# Finite-length correction to geometric magnetoresistance

A channel shorter than it is wide gains resistance in a perpendicular magnetic field, because its contacts short out the Hall voltage. Near the two free edges a part of the Hall field survives and lowers this gain. For a rectangular channel of length $L$ between ideal contacts and width $W>L$, the result derived here is

$$
\frac{R(B)}{R(0)}=1+(\mu B)^2\left[1-c\,\frac{L}{W}\right]+O\big((\mu B)^4\big),\qquad c=\frac{14\,\zeta(3)}{\pi^3},
$$

with $c=$ 0.5428, up to terms exponentially small in $W/L$. Here $\mu$ is the mobility, $B$ the field and $\zeta$ the Riemann zeta function. The page derives the result twice, checks it by a symmetry, and applies it to a model AlGaN/GaN transistor channel.

## Conventions and shared premises

The channel fills $0<x<L$, $0<y<W$. The contact at $x=0$ has potential $V>0$ and the contact at $x=L$ has potential zero. The edges $y=0$ and $y=W$ are insulating.

The sheet is uniform and has one kind of carrier. Its longitudinal resistivity does not depend on $B$. With $\beta=\mu B$ and zero-field sheet conductivity $\sigma_0$, the sheet current density $\mathbf j$ obeys

$$
j_x=\frac{\sigma_0}{1+\beta^2}\,(E_x+\beta E_y),\qquad
j_y=\frac{\sigma_0}{1+\beta^2}\,(E_y-\beta E_x).
$$

The direction of $B$ is chosen so that these signs hold for $\beta>0$. Reversing $B$ reverses $\beta$. The Hall angle is $\theta=\arctan\beta$, so that $1/(1+\beta^2)=\cos^2\theta$.

In the steady state $\nabla\cdot\mathbf j=0$. Inserting the current law gives

$$
\nabla\cdot\mathbf j=\frac{\sigma_0}{1+\beta^2}\left[\nabla\cdot\mathbf E+\beta\,(\partial_xE_y-\partial_yE_x)\right].
$$

The last bracket vanishes because $\mathbf E=-\nabla\phi$. Therefore $\nabla\cdot\mathbf E=0$, and the potential $\phi$ obeys Laplace's equation at every $\beta$. The field enters through the edge condition $j_y=0$, which reads

$$
E_y=\beta E_x\quad\text{at } y=0 \text{ and } y=W .
$$

### The current as an area integral

Charge conservation and the insulating edges make the total current $I=\int_0^W j_x\,dy$ the same at every $x$. It may therefore be averaged over the length:

$$
I=\frac1L\int_0^L\!dx\int_0^W\!dy\;j_x .
$$

The contact potentials fix $\int_0^L E_x\,dx=V$ at each $y$. Hence

$$
I=\frac{\sigma_0}{(1+\beta^2)L}\left[VW+\beta\int_0^L\!dx\int_0^W\!dy\;E_y\right].
\tag{1}
$$

The first term is the current of a channel without any transverse field. The second is the edge contribution. Both derivations evaluate this second integral, one from a series for the potential and one from an analytic function for the field.

### Why odd powers are absent

The reflection $y\to W-y$ maps the channel and its contacts onto themselves and changes the sign of $\beta$ in the current law. The conductance $G=I/V$ is therefore even in $\beta$. A calculation complete through $\beta^2$ has its next term at $\beta^4$.

## Derivation 1: expansion of the potential in the field

### First-order problem

Write $\phi=\phi_0+\beta\phi_1+O(\beta^2)$, with $\phi_0=V(1-x/L)$. The zeroth-order field has $E_x=V/L$ and $E_y=0$.

The correction $\phi_1$ obeys Laplace's equation and vanishes at both contacts. In terms of the potential, the edge condition is $\partial_y\phi=\beta\,\partial_x\phi$. At first order it becomes

$$
\partial_y\phi_1=\partial_x\phi_0=-\frac VL\quad\text{at } y=0,\,W .
$$

On $0<x<L$ the constant one has the sine series

$$
1=\sum_{n\ \mathrm{odd}}\frac{4}{n\pi}\sin k_nx,\qquad k_n=\frac{n\pi}{L},
$$

where the sum runs over positive odd $n$. Each coefficient is $(2/L)\int_0^L\sin k_nx\,dx=4/(n\pi)$.

The function $\sin(k_nx)\sinh[k_n(y-W/2)]$ obeys Laplace's equation and vanishes at the contacts. Its $y$ derivative has the same value at both edges, because the hyperbolic cosine is even. Matching the edge slopes gives

$$
\phi_1=-\frac VL\sum_{n\ \mathrm{odd}}\frac{4}{n\pi}\,
\frac{\sin(k_nx)\,\sinh[k_n(y-W/2)]}{k_n\cosh(k_nW/2)} .
$$

### Edge contribution to the current

Integrating $E_y=-\partial_y\phi$ over $y$ leaves the potential difference between the edges. To first order in $\beta$,

$$
\int_0^L\!dx\int_0^W\!dy\;E_y
=-\beta\int_0^L[\phi_1(x,W)-\phi_1(x,0)]\,dx .
$$

Each mode supplies three factors: $4/(n\pi)$ from the sine series, $2\tanh(k_nW/2)/k_n$ from the difference between the edges, and $2/k_n$ from the integral over $x$. With the prefactor $V/L$ their product gives

$$
\int_0^L\!dx\int_0^W\!dy\;E_y=\beta VL\,\kappa\!\left(\frac WL\right),\qquad
\kappa(r)=\frac{16}{\pi^3}\sum_{n\ \mathrm{odd}}\frac{\tanh(n\pi r/2)}{n^3}.
\tag{2}
$$

Equation (1) multiplies this integral by another $\beta$. The first-order potential thus suffices for the second-order current:

$$
G=\frac{\sigma_0W}{L}\,\frac{1+\beta^2\kappa(W/L)\,L/W}{1+\beta^2}+O(\beta^4).
$$

Since $R(0)=L/(\sigma_0W)$, inverting $G$ through second order yields

$$
\frac{R(B)}{R(0)}=1+\beta^2\left[1-\kappa\!\left(\frac WL\right)\frac LW\right]+O(\beta^4).
\tag{3}
$$

This holds for any fixed aspect ratio.

### The wide-channel coefficient

As $r\to\infty$, each hyperbolic tangent tends to one. The sum over odd integers is the full sum minus its even part:

$$
\sum_{n\ \mathrm{odd}}\frac1{n^3}=\left(1-\frac18\right)\zeta(3)=\frac78\,\zeta(3).
$$

Therefore $\kappa(\infty)=14\zeta(3)/\pi^3=c$.

The remainder follows from

$$
0<1-\tanh\frac{n\pi r}{2}=\frac{2}{e^{n\pi r}+1}<2e^{-\pi r}\qquad(n\ge1).
$$

Multiplying by $16/(\pi^3n^3)$ and summing gives

$$
0<c-\kappa(r)<2c\,e^{-\pi r}.
\tag{4}
$$

Replacing $\kappa$ by $c$ thus changes the bracket in (3) by less than $2c(L/W)e^{-\pi W/L}$. This proves the stated result and its exponentially small remainder.

How wide must a channel be before $c$ can replace $\kappa(W/L)$? The plot shows the coefficient of $\beta^2$ in $R(B)/R(0)$ against the aspect ratio, with the full $\kappa(W/L)$ from (2) and with its wide-channel limit $c$. The limit gives too small a coefficient for a square, 0.457 instead of 0.500, but at $W/L=2$ the curves nearly coincide, at 0.729 and 0.730.

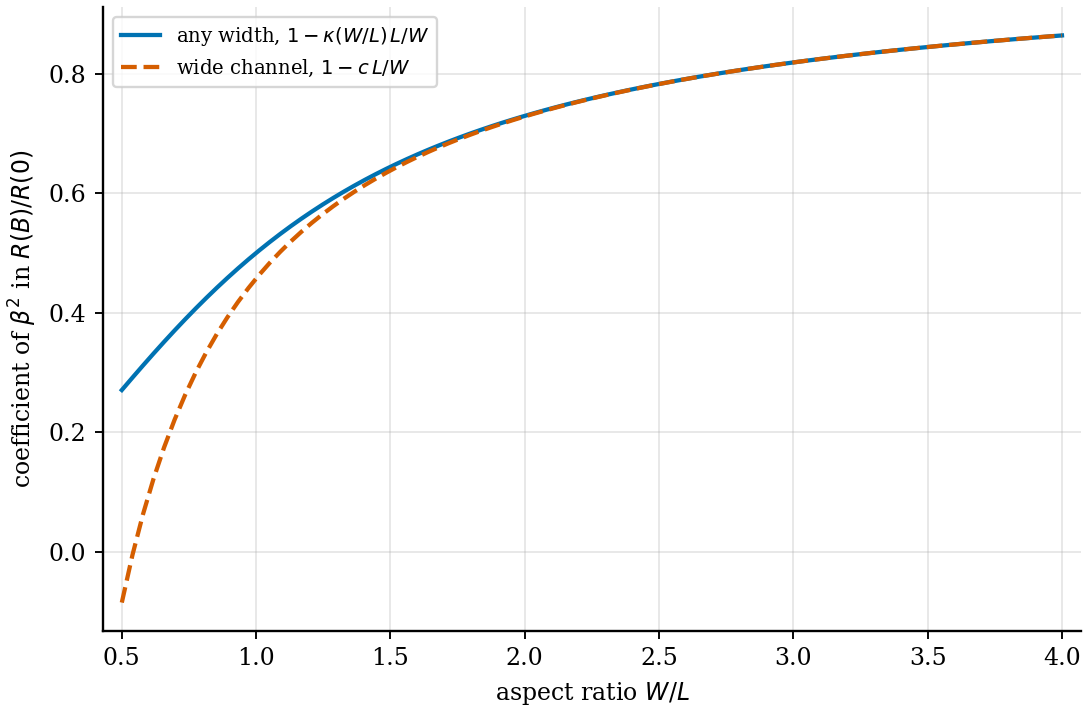

## Derivation 2: conformal map of one edge

### An analytic function for the electric field

The second route starts from the field near one edge, at a Hall angle $0\le\theta<\pi/2$ that need not be small. Let the strip extend over $0<x<L$ and $y>0$, with its free edge at $y=0$. Deep in the strip the field tends to $E_x=E_0=V/L$, $E_y=0$.

Let $z=x+iy$ and $F=E_x-iE_y$. The conditions $\nabla\cdot\mathbf E=0$ and $\nabla\times\mathbf E=0$ are the Cauchy–Riemann equations for $F$, so $F$ is analytic in $z$. Its boundary conditions concern its phase:

- On both contacts $E_y=0$, so $F$ is real.
- On the free edge $E_y=E_x\tan\theta$, so the phase of $F$ is $-\theta$, up to a sign of $F$.
- Deep in the strip $F\to E_0$.

The map

$$
w=-\cos\frac{\pi z}{L}
$$

takes the strip to the upper half-plane. The free edge becomes $-1<w<1$. The contact at $x=0$ becomes $w<-1$, and the contact at $x=L$ becomes $w>1$.

The field is

$$
F=E_0\left(\frac{w+1}{w-1}\right)^{\theta/\pi},
\tag{5}
$$

with the branch that tends to $E_0$ as $|w|\to\infty$. For real $|w|>1$ the ratio in brackets is positive and $F$ is real. For $-1<w<1$, approached from the upper half-plane, the ratio has phase $-\pi$, and $F$ has phase $-\theta$. All three conditions hold.

### Why this is the required solution

Suppose another field meets the same conditions and dissipates finite power near the corners. Its ratio $Q$ to (5) is real on the whole boundary. Reflection in the real axis extends $Q$ to the full $w$ plane, with possible isolated singularities at $w=\pm1$.

At a distance $\rho$ from a corner, finite power requires the field to grow more slowly than $1/\rho$. The solution (5) varies there as $\rho^{-2\theta/\pi}$ at $x=L$ and as $\rho^{2\theta/\pi}$ at $x=0$. Since $2\theta/\pi<1$, the ratio $Q$ grows more slowly than $\rho^{-2}$ at either corner.

Near a corner $|w\mp1|$ is proportional to $\rho^2$. A simple pole in $w$ would make $Q$ grow as $\rho^{-2}$, so both singularities are removable. With $Q\to1$ at infinity, Liouville's theorem gives $Q=1$.

### The transverse field integrated over the strip

Define $h(y)=\int_0^L E_y\,dx$. From $\nabla\cdot\mathbf E=0$,

$$
\frac{dh}{dy}=E_x(0,y)-E_x(L,y).
$$

At the edge $h(0)=\beta V$ is finite. For large $y$ the field (5) approaches its limit as $e^{-\pi y/L}$. The boundary terms of an integration by parts therefore vanish:

$$
\int_0^\infty h\,dy=-\int_0^\infty y\,\frac{dh}{dy}\,dy
=\int_0^\infty y\,[E_x(L,y)-E_x(0,y)]\,dy .
$$

Put $t=\pi y/L$. On the contact at $x=L$ one has $w=\cosh t$, and on the contact at $x=0$ one has $w=-\cosh t$. The identity $(\cosh t+1)/(\cosh t-1)=\coth^2(t/2)$ then gives

$$
E_x(L,y)=E_0\coth^{2\theta/\pi}\frac t2,\qquad
E_x(0,y)=E_0\tanh^{2\theta/\pi}\frac t2 .
$$

The area integral for one end is therefore $E_0(L/\pi)^2K(\theta)$, where

$$
K(\theta)=\int_0^\infty t\left[\coth^{2\theta/\pi}\frac t2-\tanh^{2\theta/\pi}\frac t2\right]dt .
$$

### Joining the two ends

A half-turn about the centre of the channel exchanges the contacts and the edges. Combined with a reversal of the applied voltage, it restores the original problem and leaves the electric field at corresponding points equal. The second end thus contributes the same area integral as the first.

For $W\gg L$ the ends are treated as independent. The disturbance that one edge sends to the other decays as $e^{-\pi W/L}$, and this coupling is dropped. Equation (1) then gives

$$
G=\frac{\sigma_0}{1+\beta^2}\left[\frac WL+\frac{2\beta K(\theta)}{\pi^2}\right].
\tag{6}
$$

### Expansion at small Hall angle

Let $u=-\ln\tanh(t/2)$. The bracket in $K$ equals $2\sinh(2\theta u/\pi)$, whose leading term is $4\theta u/\pi$. The logarithm has the expansion

$$
u=\ln\frac{1+e^{-t}}{1-e^{-t}}=2\sum_{n\ \mathrm{odd}}\frac{e^{-nt}}{n}.
$$

Since $\int_0^\infty te^{-nt}dt=1/n^2$,

$$
\int_0^\infty tu\,dt=2\sum_{n\ \mathrm{odd}}\frac1{n^3}=\frac74\,\zeta(3),
\qquad
K(\theta)=\frac{7\zeta(3)}{\pi}\,\theta+O(\theta^3).
$$

With $\theta=\beta+O(\beta^3)$, the edge term in (6) is $2\beta K/\pi^2=c\beta^2+O(\beta^4)$. Hence

$$
\frac{R(B)}{R(0)}=\frac{1+\beta^2}{1+c\beta^2L/W}+O(\beta^4)
=1+\beta^2\left(1-c\frac LW\right)+O(\beta^4).
$$

This is the same coefficient, obtained without the eigenfunction series for the potential.

## A symmetry check: exchanging contacts and edges

The current law can be written $J=\sigma_0\cos\theta\,e^{i\theta}F$, with $J=j_x-ij_y$. From a solution $F$ in the rectangle, construct a second field $F'=iJ/\sigma_0$ and reverse the magnetic field. The new current is

$$
J'=\sigma_0\cos\theta\,e^{-i\theta}F'=i\sigma_0\cos^2\theta\,F .
$$

On the old free edges $J$ is real, so the new electric field is normal to them and they act as contacts. On the old contacts $F$ is real, so the new current runs along them and they act as free edges.

The new voltage has magnitude $I/\sigma_0$ and the new current has magnitude $\sigma_0V\cos^2\theta$. Since conductance is even in $\beta$, the result for $r=W/L$ is

$$
G(r)\,G(1/r)=\frac{\sigma_0^2}{1+\beta^2}.
$$

Inserting the second-order conductance of derivation 1 and comparing the terms in $\beta^2$ gives

$$
\frac{\kappa(r)}r+r\,\kappa(1/r)=1 .
$$

For a square this requires $\kappa(1)=1/2$. Direct summation of (2) gives these values:

| $W/L$ | $\kappa(W/L)$ | Coefficient of $\beta^2$ in $R(B)/R(0)$ |
|---|---|---|
| 1/2 | 0.365 | 0.270 |
| 1 | 0.500 | 0.500 |
| 2 | 0.541 | 0.730 |

The first and third rows satisfy the exchange relation as a pair, and the second satisfies it alone. The check tests the finite-width factor in (2) as well as its prefactor.

## Worked example: mobility of a short, wide channel

Consider a model AlGaN/GaN transistor channel with $L=$ 2 µm and $W=$ 100 µm, so that $L/W=$ 0.02. Made-up readings of the channel resistance are 8 Ω without a field and 8.712 Ω at 2 T. The model has ideal contacts, and both readings contain the channel resistance alone.

First form the fractional increase:

$$
\Delta=\frac{R(B)}{R(0)}-1 .
$$

The readings give $\Delta=$ 0.0890. Solving the second-order result for the mobility gives

$$
\mu=\frac1B\sqrt{\frac{\Delta}{1-cL/W}} .
$$

The extracted mobility is 1499.8 cm²/(V s), with $\mu B=$ 0.300. Setting $L/W$ to zero in the formula gives 1491.6 cm²/(V s) instead. Dropping the finite-length term thus lowers the extracted value by 0.544 %. To first order in $L/W$ this fraction is $cL/(2W)$, independent of the field.

Two remainders can be evaluated for this channel. By (4), the relative change from $\kappa$ to $c$ is below $2e^{-\pi W/L}=$ 1.2 × 10⁻⁶⁸. For the higher powers of the field, insert the extracted $\mu B$ into (6). This gives $R(B)/R(0)=$ 1.08894, while the second-order formula reproduces the reading, 1.08900. The difference amounts to 6.3 % of the finite-length term $c\beta^2L/W$.

## What each route assumes

Both routes share these premises:

- The sheet is uniform, with a local and linear current law.
- One mobility describes the Hall angle, and the longitudinal resistivity is independent of $B$.
- Each contact is an equipotential without contact resistance and covers the full width.
- The edges carry no current across them, and the state is steady.

**Derivation 1** assumes that the potential can be expanded in $\beta$. It keeps the width finite throughout, so (3) covers every fixed aspect ratio at second order. The limit of large $W/L$ enters at the end, with the explicit bound (4).

**Derivation 2** assumes independent ends and finite power at the corners. It allows any Hall angle below $\pi/2$ until the final expansion, so (6) retains the higher powers of the field in the wide-channel limit.

The routes approximate in opposite order: the first takes small $\beta$ and then large $W/L$, the second takes large $W/L$ and then small $\beta$. Both give $c=14\zeta(3)/\pi^3$.